# Leak through a thermophoretic barrier: a saddle point used too early

**Model.** Germanium particles of diameter $d=5$ nm are suspended in hydrogen at 100 kPa above an absorbing wafer at $T=700$ K. Height $z$ is measured upward from the wafer. I take the gas flow as $u_z=-bz^2$, $u_r=brz$, which is divergence-free, and add a constant upward thermophoretic drift $V$. The assumed values are $V=0.6$ cm/s and $b=500$ cm⁻¹ s⁻¹. Gravity, particle inertia and coagulation are left out.

I evaluate the diffusivity $D$ at the wafer temperature and hold it constant. For a heavy sphere much smaller than the gas mean free path, with specular reflection assumed, Epstein's drag and Einstein's relation give

$$D=\frac{k_BT}{\tfrac23\sqrt{2\pi m k_BT}\,n_g d^2},\qquad n_g=\frac{p}{k_BT}.$$

With $m=2.016$ amu for H₂, $D=0.0393$ cm²/s.

The deposition velocity $v_d$ is the downward particle flux at the wafer divided by the concentration $n_\infty$ far above it.

## Wrong attempt

*This attempt is wrong: it uses a large-barrier limit without a large barrier.*

The exponent $(Vz-bz^3/3)/D$ peaks at $\delta=\sqrt{V/b}=0.346$ mm. I replaced the peak by a full Gaussian and wrote

$$v_d=\sqrt{\frac{b\delta D}{\pi}}\;e^{-2V\delta/(3D)}=0.327\ \text{cm/s}.$$

## Symptom

I set $V=0$ at fixed $b$ and $D$. The formula then gives no leak at all, although the barrier is gone. The integral derived below gives

$$v_d(V=0)=\frac{D}{(3D/b)^{1/3}\,\Gamma(4/3)}=0.712\ \text{cm/s}.$$

## Faulty line

Let $P=V\delta/D$ and $z=\delta(1+x/\sqrt P)$. The exponent becomes exactly $\tfrac23P-x^2-x^3/(3\sqrt P)$, and my faulty step was

$$\int_{-\sqrt P}^{\infty}e^{-x^2-x^3/(3\sqrt P)}\,dx\;\to\;\int_{-\infty}^{\infty}e^{-x^2}\,dx=\sqrt\pi .$$

Here $P=0.529$. A fraction $\tfrac12\operatorname{erfc}\sqrt P=0.152$ of the Gaussian's area lies below the wafer, where there is no gas. The cubic term was dropped as well.

The step is legitimate for $P\to\infty$. On the integration range the integrand is at most $e^{-2x^2/3}$, so dominated convergence gives $\sqrt\pi$.

## Mended derivation

For a steady concentration $n(z)$, the divergence-free flow leaves

$$(V-bz^2)\,n'=D\,n'' .$$

Hence $n'(z)=n'(0)\exp[(Vz-bz^3/3)/D]$. I integrate from $n(0)=0$ to $n(\infty)=n_\infty$. At the wafer the drift flux vanishes with $n$, so the downward flux is $Dn'(0)$ and

$$v_d=\frac{D}{\displaystyle\int_0^\infty e^{(Vz-bz^3/3)/D}\,dz}
=\frac{D}{\delta J(P)},\qquad
J(P)=\int_0^\infty e^{P(s-s^3/3)}\,ds .$$

The integrand grows with $V$ at every $z>0$, so a stronger upward drift lowers the leak, as it must.

Numerical integration gives $J=2.71$ and

$$v_d=0.418\ \text{cm/s}.$$

## Size of the error

| Treatment | $v_d$ (cm/s) | Below the full integral by |
|---|---:|---:|
| Full Gaussian (wrong) | 0.327 | 21.8 % |
| Gaussian cut at the wafer | 0.386 | 7.76 % |
| Full integral | 0.418 | 0 |

Restoring the lower limit removes part of the error; restoring the cubic term removes the rest. For these assumed flow and drift values, the saddle-point formula makes the wafer look better protected than it is.

The drift $V$ is varied in the plot, with $b=500$ cm⁻¹ s⁻¹ and $D=0.0393$ cm²/s held fixed. Towards $V=0$ both Gaussian treatments wrongly drop towards zero, while the full integral rises to its largest value. At stronger drift the three curves draw together.

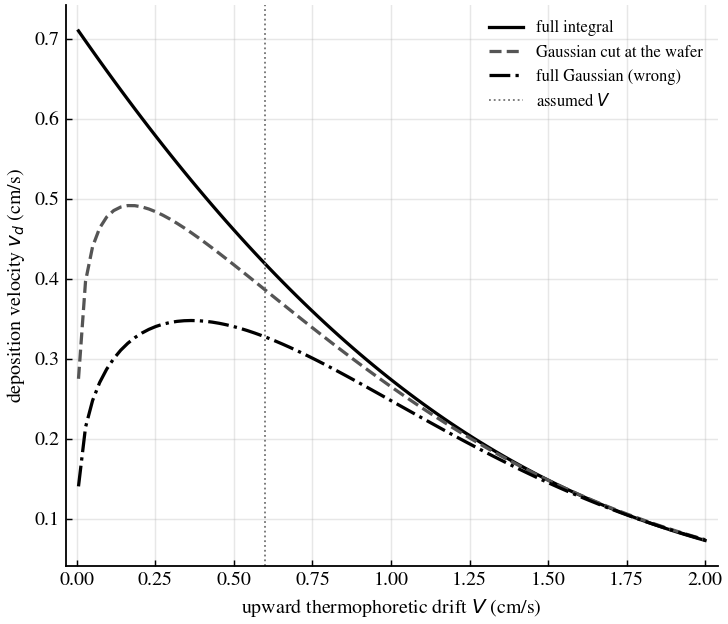

